Current-weighted activation energy and curvature of a mixed dark current

When the dark current of a pixel is a sum of thermally activated channels, the slope of its Arrhenius plot gives the mean of the channel energies, each weighted by the current its channel carries. The second derivative of the plot is the variance of the energies with the same weights, so the plot cannot bend downward.

1. Premises and conventions

The dark current I is the mean charge that a pixel collects per unit time without light, counted in electrons per second. The absolute temperature is T, Boltzmann's constant is k, and β = 1/(kT), so that a larger β means a colder sensor. Bias and timing are held fixed while T varies. There are three premises.

P1. Parallel channels. A finite number N of channels deliver charge to the pixel, and their currents Iᵢ add.

P2. Constant parameters. Each channel obeys Iᵢ = Aᵢ exp(−βEᵢ), with a prefactor Aᵢ and a real activation energy Eᵢ that do not depend on temperature.

P3. Positive contributions. Every Aᵢ is greater than zero.

Together they give

I(β) = Σᵢ Aᵢ exp(−βEᵢ),   (1)

where the sum runs from 1 to N. The smallest and largest of the Eᵢ are called E_min and E_max.

The Arrhenius plot is the graph of ln I against β. The logarithm is the natural one, taken of I divided by a fixed unit of current. A change of that unit, or a constant gain, adds a constant to ln I and leaves its derivatives unchanged. The apparent activation energy and the curvature are defined by

E_app = −d(ln I)/dβ,   C = d²(ln I)/dβ² = −dE_app/dβ.   (2)

Curvature here means this second derivative, which has the dimension of energy squared. If ln I is plotted against 1/T instead, the slope is −E_app/k and the second derivative is C/k².

The weight of a channel is its share of the current, and angle brackets denote the mean formed with these weights:

wᵢ = Iᵢ/I,   ⟨X⟩ = Σᵢ wᵢXᵢ.   (3)

By P3 every weight is positive, and by P1 the weights sum to 1. They depend on temperature, although the Eᵢ do not. The current-weighted variance of the energies is

V = Σᵢ wᵢ(Eᵢ − ⟨E⟩)² = ⟨E²⟩ − ⟨E⟩².   (4)

The second form follows on expanding the square and using Σᵢ wᵢ = 1.

2. Statement

The following results hold over any temperature range in which P1 to P3 hold.

(a) The apparent energy is the current-weighted mean of the channel energies:

E_app = ⟨E⟩ = Σᵢ wᵢEᵢ.   (5)

(b) The curvature is their current-weighted variance:

C = V ≥ 0.   (6)

It is zero if and only if all the Eᵢ are equal.

(c) The apparent energy does not fall on warming, since

dE_app/dT = V/(kT²).   (7)

It lies between E_min and E_max, and the variance is bounded by

V ≤ (E_max − E_app)(E_app − E_min) ≤ (E_max − E_min)²/4.   (8)

(d) Let the current be known at a warm point β_a and a cold point β_b > β_a. The two-point energy

E_ab = ln[I(β_a)/I(β_b)]/(β_b − β_a)   (9)

satisfies

E_app(β_b) ≤ E_ab ≤ E_app(β_a).   (10)

The straight line through the two points lies on or above the Arrhenius plot between them, and on or below it outside them. Every tangent lies on or below the plot.

(e) Let a second pixel differ from the first in the prefactor of a single channel j, and let it carry m times the total current of the first at the temperature considered. Its apparent energy E′_app at that temperature obeys

E′_app − Eⱼ = (E_app − Eⱼ)/m.   (11)

3. Proof

Step 1. The slope. By P3 the sum (1) is positive, so its logarithm exists and is smooth. The sum is finite and may be differentiated term by term. By P2, dIᵢ/dβ = −EᵢIᵢ, and therefore

dI/dβ = −Σᵢ EᵢIᵢ.   (12)

Division by −I turns the left side into E_app and the right side into Σᵢ Eᵢ(Iᵢ/I) = ⟨E⟩. This proves (a).

Step 2. The change of the weights. From (3), ln wᵢ = ln Iᵢ − ln I. The derivative of the first term with respect to β is −Eᵢ, and by Step 1 that of the second, with its minus sign, is +⟨E⟩. Multiplication by wᵢ gives

dwᵢ/dβ = −wᵢ(Eᵢ − ⟨E⟩).   (13)

On cooling, a channel with an energy above the mean loses weight and a channel with an energy below the mean gains it. The right sides of (13) sum to zero, as the normalisation of the weights requires.

Step 3. The curvature. The Eᵢ are constant, so the whole temperature dependence of ⟨E⟩ lies in the weights. Equations (2), (5) and (13) give

C = −Σᵢ Eᵢ dwᵢ/dβ = Σᵢ wᵢEᵢ(Eᵢ − ⟨E⟩) = ⟨E²⟩ − ⟨E⟩².

By (4) this is V, which is the equality in (6).

Step 4. The sign. Expand a double sum over all pairs of channels, using the normalisation for each index:

(1/2) Σᵢ Σⱼ wᵢwⱼ(Eᵢ − Eⱼ)² = (⟨E²⟩ + ⟨E²⟩)/2 − ⟨E⟩² = V.

The terms with i = j vanish, and each pair of distinct channels occurs twice. Hence

V = Σ_(i<j) wᵢwⱼ(Eᵢ − Eⱼ)².   (14)

Each product wᵢwⱼ is positive, so no term is negative, and the sum vanishes if and only if every difference Eᵢ − Eⱼ vanishes. This completes the proof of (b).

The condition for equality does not involve β. The curvature is therefore either positive at every temperature or zero at every temperature. In the second case (1) reduces to a single exponential with the prefactor Σᵢ Aᵢ. A straight Arrhenius plot thus establishes a common energy and leaves the number of channels undetermined.

Step 5. Temperature dependence and bounds. The chain rule, with dE_app/dβ = −V and dβ/dT = −1/(kT²), gives (7). Multiplying E_min ≤ Eᵢ ≤ E_max by wᵢ and summing gives E_min ≤ E_app ≤ E_max.

For the variance, consider the product (E_max − Eᵢ)(Eᵢ − E_min), which is non-negative for every channel. Its weighted mean is (E_max + E_min)⟨E⟩ − E_max E_min − ⟨E²⟩. Substituting ⟨E²⟩ = V + E_app² and collecting terms gives

⟨(E_max − E)(E − E_min)⟩ = (E_max − E_app)(E_app − E_min) − V.   (15)

The left side is non-negative, which proves the first inequality in (8). The two factors x = E_max − E_app and y = E_app − E_min have the sum E_max − E_min, and xy = [(x + y)² − (x − y)²]/4 ≤ (x + y)²/4. This is the second inequality, and (c) is proved. Read in reverse, (8) shows that a curvature C at any one temperature requires channel energies spread over at least 2√C.

Step 6. Finite temperature intervals. Integrating the definition of E_app from β_a to β_b and comparing with (9) gives

E_ab = [1/(β_b − β_a)] ∫ E_app(β) dβ, from β_a to β_b.   (16)

The two-point energy is thus the average of the apparent energy over the interval, taken uniformly in β. By (2) and (6), E_app does not increase with β, so its average lies between its end values. This proves (10).

The straight line through the two points represents the current I_L(β) = I(β_a) exp[−E_ab(β − β_a)]. The function G = ln(I/I_L) vanishes at β_a and at β_b, and its second derivative is V ≥ 0. It is therefore convex: at the middle one of any three points, its value does not exceed the linear interpolation between the outer two.

For β between β_a and β_b, take β as the middle point; then G(β) ≤ 0. For β > β_b, take β_b as the middle point; then 0 = G(β_b) is at most a positive multiple of G(β), so G(β) ≥ 0. For β < β_a the same argument applies with β_a in the middle.

At the midpoint β_mid = (β_a + β_b)/2 the line gives the geometric mean of the two end currents, so that

I(β_mid)² ≤ I(β_a) I(β_b).   (17)

The corresponding temperature T_mid is given by 1/T_mid = (1/T_a + 1/T_b)/2. Inequality (17) tests the premises without any differentiation: three currents that violate it cannot be represented by (1) with positive constant prefactors, whatever the number of channels and their energies.

For the tangent at a point β₀, Taylor's theorem with the integral form of the remainder gives

ln I(β) = ln I(β₀) − E_app(β₀)(β − β₀) + ∫ (β − s)V(s) ds, from β₀ to β.   (18)

The first two terms on the right are the tangent. For β > β₀ the integrand is non-negative. For β < β₀ both the factor β − s and the direction of integration are reversed, so the integral is again non-negative. This completes the proof of (d). If the energies are not all equal, V is positive, and extrapolation with the local apparent energy underestimates the current both toward colder and toward warmer temperatures.

Step 7. A change in one channel. Subtract Eⱼ from both sides of (5) and multiply by I:

I(E_app − Eⱼ) = Σᵢ (Eᵢ − Eⱼ)Iᵢ.

The term i = j on the right is zero, so the right side does not depend on Aⱼ. It has the same value for the two pixels of (e), and hence mI(E′_app − Eⱼ) = I(E_app − Eⱼ). Division by mI proves (11). A defect that strengthens one channel therefore draws the apparent energy toward the energy of that channel. If Eⱼ is below E_app, the pixel with the larger dark current has the smaller apparent energy, although no channel energy has changed.

4. Two channels

Let N = 2 and Δ = E₂ − E₁ > 0. The ratio of the currents is I₂/I₁ = (A₂/A₁) exp(−βΔ) = exp[−Δ(β − β_x)], and w₂ = 1/(1 + I₁/I₂). Thus

β_x = ln(A₂/A₁)/Δ,   w₂ = 1/(1 + exp[Δ(β − β_x)]).   (19)

The channels carry equal currents at β = β_x. This crossover corresponds to a positive temperature T_x = 1/(kβ_x) when A₂ > A₁.

Equation (5) with w₁ = 1 − w₂ gives the apparent energy, and (14), which now has one term, gives V = w₁w₂Δ². With z = Δ(β − β_x), the product of the weights is exp(z)/[1 + exp(z)]² = 1/[4 cosh²(z/2)]. Therefore

E_app = E₁ + w₂Δ,   V = w₁w₂Δ² = Δ²/(4 cosh²[Δ(β − β_x)/2]).   (20)

The hyperbolic cosine is smallest at zero argument, so the curvature peaks at the crossover. There V = Δ²/4 and E_app = (E₁ + E₂)/2, and both inequalities in (8) become equalities. By (19), w₂ equals 9/10 at β = β_x − (ln 9)/Δ and 1/10 at β = β_x + (ln 9)/Δ. A larger energy difference thus makes the bend both stronger and narrower in β.

Since E_app − E₁ = w₂Δ and E₂ − E_app = w₁Δ, the variance equals (E₂ − E_app)(E_app − E₁) at every temperature. Multiplying out gives

C + E_app² = (E₁ + E₂)E_app − E₁E₂.   (21)

A plot of C + E_app² against E_app is therefore a straight line. By (7), two different temperatures give two different points on it, and these fix the sum and the product of the energies. The energies themselves are the roots of the quadratic ξ² − (E₁ + E₂)ξ + E₁E₂ = 0.

5. The parts played by P2 and P3

Replace P2 by the weaker premise that each Iᵢ is a positive, twice differentiable function of β, with the local energy εᵢ = −d(ln Iᵢ)/dβ. Steps 1 and 2 used no more than dIᵢ/dβ = −EᵢIᵢ, so they hold with εᵢ in place of Eᵢ. In Step 3 the product rule supplies one further term, because εᵢ now varies:

E_app = ⟨ε⟩,   C = ⟨ε²⟩ − ⟨ε⟩² − ⟨dε/dβ⟩.   (22)

For prefactors proportional to T raised to constant powers pᵢ, one has ln Iᵢ = constant − pᵢ ln β − βEᵢ. Then εᵢ = Eᵢ + pᵢ/β and dεᵢ/dβ = −pᵢ/β², so that

E_app = ⟨E⟩ + ⟨p⟩kT,   C = ⟨ε²⟩ − ⟨ε⟩² + ⟨p⟩(kT)².   (23)

The curvature remains non-negative if no pᵢ is negative. A single channel with p > 0, however, already has the curvature p(kT)². The inference from a positive curvature to several distinct energies therefore rests on P2.

To see the part played by P3, subtract a constant J from a single channel, with 0 < J < I₁ and E₁ > 0. The result I = I₁ − J has the form (1), with a second channel of zero energy and negative prefactor. Differentiating its logarithm twice gives

E_app = E₁I₁/(I₁ − J),   C = −E₁²I₁J/(I₁ − J)².   (24)

The apparent energy now exceeds E₁ and the curvature is negative. Subtracting too large a constant baseline from a dark signal can thus violate both (b) and (c).

6. Numerical illustration

Consider a model CCD pixel between T_b = 220 K and T_a = 300 K. Channel 1 stands for generation in the depleted volume and channel 2 for diffusion from the neutral volume. Their assumed energies are E₁ = 0.6 eV and E₂ = 1.1 eV, and their assumed currents at T_a are 100 and 1000 electrons per second. Both obey P2 and P3, and all the results below belong to this model.

The channel currents are Iᵢ(β) = Iᵢ(β_a) exp[−Eᵢ(β − β_a)]. Their sum and equations (3) and (20) give the following values.

T (K) | β (eV⁻¹) | I (e⁻/s) | w₂ | E_app (eV) | C = V (eV²)
220 | 52.75 | 0.0218 | 0.00875 | 0.604 | 0.00217
240 | 48.35 | 0.326 | 0.0736 | 0.637 | 0.0170
260 | 44.63 | 4.25 | 0.338 | 0.769 | 0.0559
280 | 41.44 | 66.9 | 0.715 | 0.958 | 0.0509
300 | 38.68 | 1100 | 0.909 | 1.055 | 0.0207

The apparent energy rises with temperature and stays between the two channel energies. By (19), β_x = β_a + ln[I₂(β_a)/I₁(β_a)]/Δ = 43.29 eV⁻¹, which is T_x = 268.1 K. There the apparent energy is 0.850 eV and the curvature has its maximum of 0.0625 eV². The share of channel 2 grows from 1/10 at 243.4 K to 9/10 at 298.4 K.

The two end currents give, by (9), E_ab = 0.770 eV. This value lies between the apparent energies at the ends, as (10) requires, and is the energy of neither channel. At T_mid = 253.8 K the straight line through the end points gives 4.90 electrons per second, whereas the pixel carries 1.91. The line is too high by a factor of 2.57, in agreement with (17).

The tangent at 300 K errs in the opposite direction. Extended to 220 K, it predicts 3.98 × 10⁻⁴ electrons per second instead of 0.0218. It is too low by a factor of 54.8, whose natural logarithm, 4.00, is the integral in (18).

The upward bend of the Arrhenius plot, strongest at the crossover β_x, separates the current of the model pixel (E₁ = 0.6 eV, E₂ = 1.1 eV) from both straight lines in the figure. The line through the marked points at 300 K and 220 K lies above the current between them and below it outside them. The tangent at 300 K never rises above the current and falls ever further below it on cooling, as channel 1 takes over.

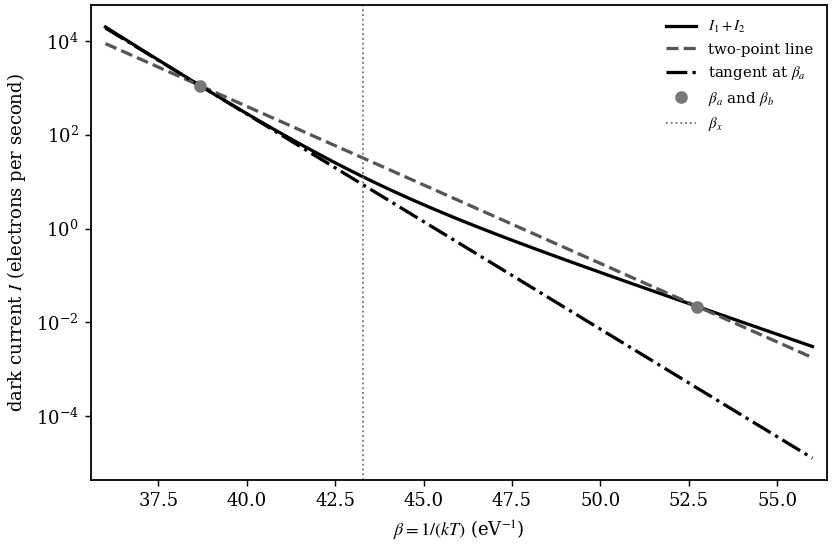

Slope and curvature together recover the channels. Inserted in (21), the first and last rows of the table give the sum 1.70 eV and the product 0.660 eV². The roots of the quadratic are 0.600 eV and 1.100 eV, the energies that were put in.

Finally, let a defect multiply A₁ by an assumed factor of 50. At 300 K the total current grows by the factor m = 5.45, and by (11) the apparent energy drops from 1.055 eV to 0.683 eV. By (19) the crossover moves to 327.2 K, above the range considered. Channel 1 then carries more than half of the current of the defective pixel at every temperature from 220 K to 300 K.